# Next calculation: fewer donors, averaged steps

We want the hole density $p$ and the charged-vacancy density $[V']$ in a model oxide resembling Cu₂O at 1073 K, after the oxygen pressure rises from $10^{-5}$ to $10^{-1}$ Torr. The gas fixes the product $p[V']$. Neutrality demands $[V'] = p + D$, where $D$ is the density of ionised donor impurities. Electrons are neglected.

The program corrects for these conditions in turn: horizontal arrows obey the gas, vertical arrows obey neutrality. They are steps of arithmetic, not the crystal's path in time.

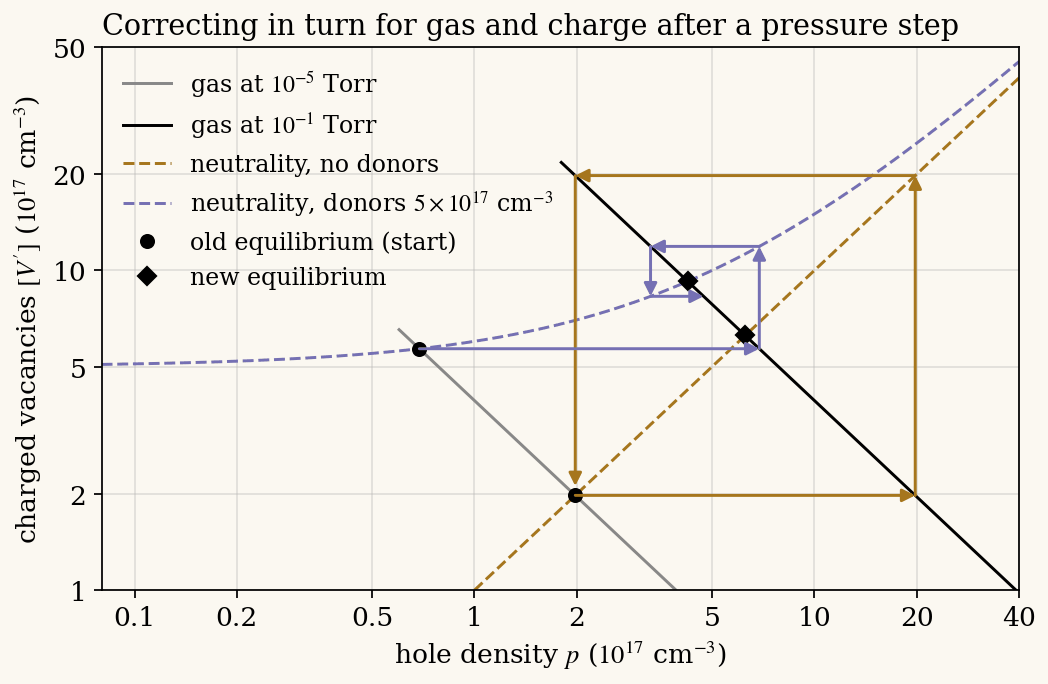

## What the loops tell us

Follow the brown arrows: they return to their start, so more computing time won't help. Yet the answer, the diamond on the brown dashed line, sits at the centre of their loop. On logarithmic axes, the centre means the geometric mean of the two extremes.

The violet arrows close in by themselves. Suppose $p$ is 1% too high. Because $D$ is fixed, $p + D$ is too high by only $s$%, where

$$s = \frac{p}{p+D} = \frac{p}{[V']}$$

The next gas correction divides by this sum, so $p$ comes out about $s$% too low. Each round therefore flips a small error and multiplies it by $s$. Read the two coordinates of the violet-line diamond and divide: the error roughly halves per round. Without donors $s = 1$, and nothing shrinks.

## The plan

**Run** the same pressure step with $D = 1$, with all densities in units of $10^{17}$ cm⁻³. The old equilibrium is $p = 1.54$, and the new gas line requires $p[V'] = 39.15$.

**Expect** slow progress from the plain method. Near the solution $s \approx 0.85$, so a tenfold reduction in error takes about 14 rounds. The first three values of $p$ should be about 15, 2.4 and 12.

**Change** one line of the program. After each gas correction, keep the geometric mean of the old and new $p$:

$$p_\text{next} = \sqrt{p \times \frac{39.15}{p + D}}$$

An error of 1% is now averaged with one of $-s$%, leaving $(1-s)/2$ of it. That is never more than half, and it is smallest where the plain method stalls. For $D = 1$, the factor is about 0.07.

**Predict** the first two values: 4.87, then 5.70. Work out the third by hand before running the program.

**Check** it against the positive solution of $p(p + 1) = 39.15$. If they agree within 1%, use the averaged step for the next donor densities, $D = 0.3$ and $D = 20$. Before each run, estimate $s$ from where the new neutrality curve would cross the black line, and decide which method should win.